\section*{Phase between orders from an imaginary boundary layer: comments in the margin}

\paragraph{Conventions.} The mask is a line grating of pitch $p$ along $x$, with its lines parallel to $y$. One opening per period occupies $|x|<w/2$, with $0<w<p$, and the background is opaque. A plane wave falls on it at normal incidence with its electric field along $y$. Fields carry the time factor $e^{-i\omega t}$, so a wave travelling forward is $e^{ikz}$ with $k=2\pi/\lambda$. The field $E(x)$ directly behind the mask is divided by its value in the opening, so that the ideal field is $1$ in the opening and $0$ elsewhere. The order amplitudes are
\begin{equation}
T_n=\frac1p\int_{-p/2}^{p/2}E(x)\,e^{-2\pi i n x/p}\,dx .
\end{equation}
A displacement $b=b_r+ib_i$ counts as positive when it points outward, into the background, and it is the same at both edges. With the opposite time factor, $b$ becomes $b^*$ and every phase below changes sign.

\subsection*{Comment 1. What does it mean to move an edge by an imaginary length?}

\textbf{Problem.} Add to the ideal field a layer of width $d$, centred on each edge, with uniform complex amplitude $b/d$. Find its contribution to $T_n$ as $d\to0$. Compare it with the effect of moving both edges outward by a real length $b$.

\textbf{Solution.} The layers are mirror images of each other, so their exponentials add up to a cosine:
\begin{equation}
\Delta T_n=\frac{2b}{pd}\int_{w/2-d/2}^{w/2+d/2}\cos\frac{2\pi n x}{p}\,dx
=\frac{2b}{p}\cos\frac{\pi n w}{p}\;\frac{\sin(\pi n d/p)}{\pi n d/p}.
\end{equation}
The last fraction tends to $1$ as $d\to0$, and it is to be read as $1$ for $n=0$. Hence
\begin{equation}
\Delta T_n=\frac{2b}{p}\cos\frac{\pi n w}{p}.
\end{equation}
Now move the edges instead. An ideal opening of width $w+2b$ has the amplitudes
\begin{equation}
\frac{1}{\pi n}\sin\frac{\pi n(w+2b)}{p}
=\frac{1}{\pi n}\sin\frac{\pi n w}{p}+\frac{2b}{p}\cos\frac{\pi n w}{p}+O(b^2).
\end{equation}
The linear term is the same. To first order, a real displacement is therefore a thin layer whose amplitude, integrated across its width, equals $b$.

This integral is a length multiplied by a complex amplitude, and nothing requires it to be real. If it is imaginary, the layer radiates in quadrature with the field in the opening. No edge sits at a complex position: $b$ is the strength of a layer, expressed as a length.

\subsection*{Comment 2. The two orders, with the layer kept as a factor}

\textbf{Problem.} Write $T_0$ and $T_1$ for the thin layer as the ideal amplitude times a correction factor.

\textbf{Solution.} The ideal amplitudes are $w/p$ and $\sin(\pi w/p)/\pi$. Adding $\Delta T_0$ and $\Delta T_1$ gives
\begin{align}
T_0&=\frac{w}{p}\left(1+\frac{2b}{w}\right),\\
T_1&=\frac1\pi\sin\frac{\pi w}{p}\left(1+\frac{2\pi b}{p}\cot\frac{\pi w}{p}\right).
\end{align}
Both prefactors are positive for $0<w<p$. They contribute no phase, and no jump of $\pi$ is hidden in them.

The same layer enters the two orders with different weights. In $T_0$ it is compared with the whole area of the opening. In $T_1$ it is weighted by the cosine at the edge and compared with the ideal first order. If the two relative corrections were equal, the layer would give both orders a common phase, which drops out of the intensity.

\subsection*{Comment 3. From the factors to the phase}

\textbf{Problem.} Find the phase $\varphi=\arg(T_1/T_0)$ to first order in $b$, and show where $b_r$ goes.

\textbf{Solution.} For a small complex number $\varepsilon$,
\begin{equation}
\arg(1+\varepsilon)=\operatorname{Im}\ln(1+\varepsilon)=\operatorname{Im}\varepsilon+O(|\varepsilon|^2).
\end{equation}
Applied to the two factors of Comment 2, this gives
\begin{equation}
\arg T_0=\frac{2b_i}{w},\qquad
\arg T_1=\frac{2\pi b_i}{p}\cot\frac{\pi w}{p},
\end{equation}
and their difference is
\begin{equation}
\varphi=2b_i\left(\frac{\pi}{p}\cot\frac{\pi w}{p}-\frac1w\right).
\end{equation}
The premises are $2|b|\ll w$ and $(2\pi|b|/p)\,|\cot(\pi w/p)|\ll1$.

The real part changes the moduli at first order, but it reaches the phases at second order. For the zeroth order,
\begin{equation}
\arg T_0=\arctan\frac{2b_i}{w+2b_r}=\frac{2b_i}{w}-\frac{4b_rb_i}{w^2}+\dots,
\end{equation}
where the dots stand for terms of third order in $b$. A width correction $b_r$ thus rescales a phase that $b_i$ has produced. With $b_i=0$ it produces none.

\subsection*{Comment 4. Does the sign depend on the duty ratio?}

\textbf{Problem.} Show that $\varphi$ has the sign of $-b_i$ for every $0<w<p$. Find its form for $w\ll p$, and evaluate it at $w=p/4$.

\textbf{Solution.} Put $u=\pi w/p$, so that $0<u<\pi$ and
\begin{equation}
\varphi=\frac{2\pi b_i}{p}\left(\cot u-\frac1u\right)
=\frac{2\pi b_i}{p}\;\frac{u\cos u-\sin u}{u\sin u}.
\end{equation}
The numerator $u\cos u-\sin u$ vanishes at $u=0$, and its derivative is $-u\sin u<0$. It is therefore negative throughout the interval, while the denominator is positive. This settles the sign.

For small $u$, $\cot u-1/u\to-u/3$, and
\begin{equation}
\varphi\to-\frac{2\pi^2 b_i w}{3p^2}\qquad(|b|\ll w\ll p).
\end{equation}
Each order separately acquires nearly $2b_i/w$, which grows as the opening narrows, yet the difference shrinks. The two edges of a narrow opening lie close together on the scale of $p$, so the layer and the opening feed both orders in nearly the same proportion.

At $w=p/4$ the cotangent is $1$. The first order gains $2\pi b_i/p$, the zeroth gains $8b_i/p$, and $\varphi=-2(4-\pi)b_i/p$. Here both orders take part.

Subtracting the phase of the zeroth order from that of the first gives $\varphi$, plotted here with both phases against the duty ratio $w/p$, to first order in $b$ and in units of $b_i/p$. For narrow openings the curves of the two orders nearly coincide and their difference is small. As the opening widens they separate, and $\varphi/b_i$ stays negative throughout.

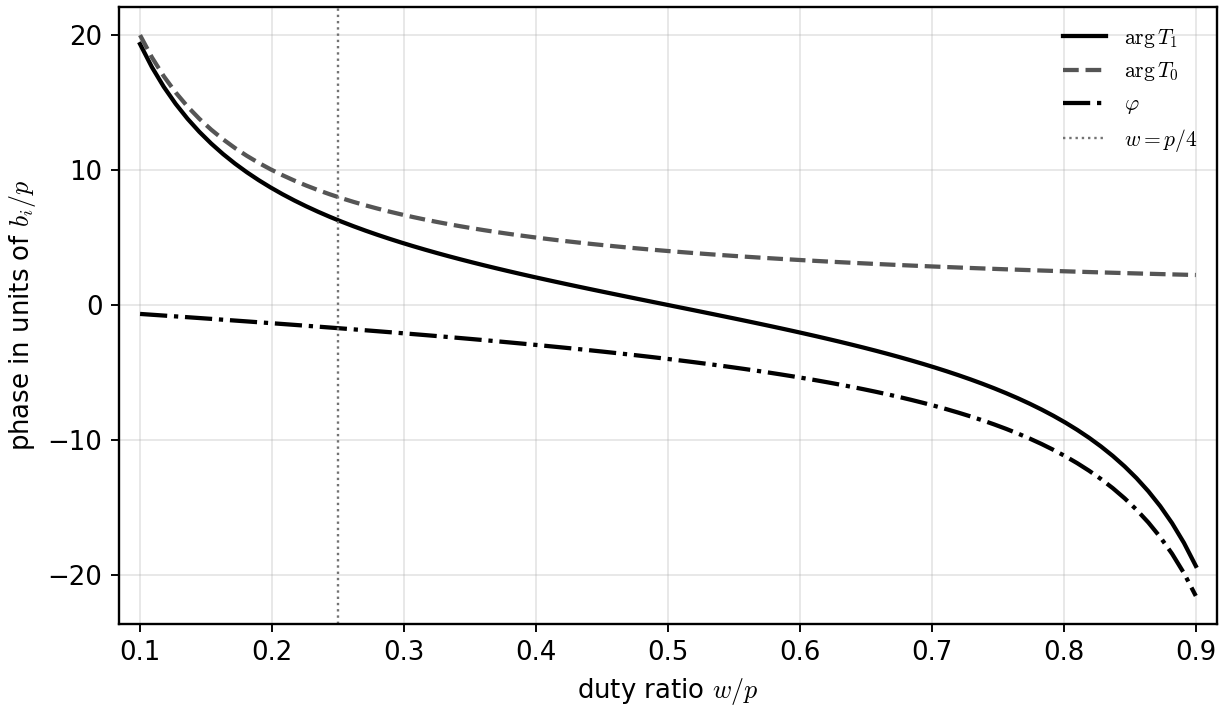

\subsection*{Comment 5. Equal lines and spaces: which order moves?}

\textbf{Problem.} Set $w=p/2$. Find the phase of each order and explain the sign of the result.

\textbf{Solution.} The edges lie at $x=\pm p/4$, where $\cos(2\pi x/p)=0$. A thin layer placed there does not feed the first order:
\begin{equation}
T_1=\frac1\pi,\qquad T_0=\frac12\left(1+\frac{2b}{w}\right).
\end{equation}
All of the phase therefore comes from the zeroth order:
\begin{equation}
\arg T_1=0,\qquad \arg T_0=\frac{2b_i}{w},\qquad \varphi=-\frac{2b_i}{w}.
\end{equation}
The minus sign does not mean that the zeroth order is retarded by a negative amount. Its own phase is $+2b_i/w$; the sign appears because $\varphi$ is the phase of the first order measured from the zeroth.

If the layer is replaced by an opening of complex width $w+2b$, the first order becomes $\cos(2\pi b/p)/\pi$. Its phase starts at second order in $b$, so the two descriptions agree at the order to which the result is stated.

\subsection*{Comment 6. What does this phase do to an image?}

\textbf{Problem.} An aberration-free projection system of unit magnification passes the orders $0$ and $\pm1$ with equal transmission and forms the image in vacuum. Let $z$ be the distance from the nominal image plane, positive along the direction of propagation. At which $z$ is the component of the intensity with period $p$ strongest?

\textbf{Solution.} The fields are all parallel to $y$ and add as scalars. By mirror symmetry $T_{-1}=T_1$. With $\sin\theta=\lambda/p$,
\begin{equation}
E(x,z)=T_0e^{ikz}+2T_1e^{ikz\cos\theta}\cos\frac{2\pi x}{p}.
\end{equation}
In $|E|^2$ the cross term supplies the component of period $p$:
\begin{equation}
4|T_0T_1|\cos\bigl[\varphi-kz(1-\cos\theta)\bigr]\cos\frac{2\pi x}{p}.
\end{equation}
The squared first-order term contributes a constant and a component of period $p/2$. The factor in front is therefore largest, at the plane nearest to $z=0$, for
\begin{equation}
z_{\mathrm f}=\frac{\varphi}{k(1-\cos\theta)}.
\end{equation}
A phase between the orders thus acts on this component as a shift of focus. For $b_i>0$, Comment 4 gives $z_{\mathrm f}<0$: the plane moves towards the lens.

\subsection*{Comment 7. The numbers for one grating}

\textbf{Problem.} An opening of 700 nm at a pitch of 1400 nm is illuminated at 365 nm, and each edge has $b_i=15$ nm. Find the phase between the orders, the equivalent path and the focus shift in the system of Comment 6, with an assumed numerical aperture of 0.4. Then test the influence of an assumed $b_r=-20$ nm.

\textbf{Solution.} The opening is half the pitch, so the cotangent vanishes and
\begin{equation}
\varphi=-\frac{2b_i}{w}=-0.0429\ \mathrm{rad}=-2.46^\circ .
\end{equation}
The first order contributes nothing to it; the zeroth order carries a phase of $0.0429$ rad. The wavelength does not enter $\varphi$ once $b_i$ is given. It enters when the phase is converted into a path,
\begin{equation}
\frac{\varphi}{k}=-2.49\ \mathrm{nm}.
\end{equation}

The first order leaves at $\sin\theta=\lambda/p=0.261$, and the second would need $0.521$. The assumed aperture lies between these values, so the three orders of Comment 6 form the image. With $1-\cos\theta=0.0346$,
\begin{equation}
z_{\mathrm f}=\frac{\varphi}{k(1-\cos\theta)}=-72.0\ \mathrm{nm}.
\end{equation}
The shift is much longer than the path because a step in $z$ changes the relative path of the orders by the fraction $1-\cos\theta$ of that step.

With the assumed $b_r$, the thin-layer model gives, without expansion in $b$,
\begin{equation}
\varphi=-\arctan\frac{2b_i}{w+2b_r}=-0.0454\ \mathrm{rad}.
\end{equation}
The second-order term of Comment 3 enters $\varphi$ as $+4b_rb_i/w^2=-0.00245$ rad and accounts for most of the change. The negative $b_r$ narrows the opening and so enlarges the phase that $b_i$ gives to the zeroth order. To first order in $b$ the result remains $\varphi=-2b_i/w=-0.0429$ rad.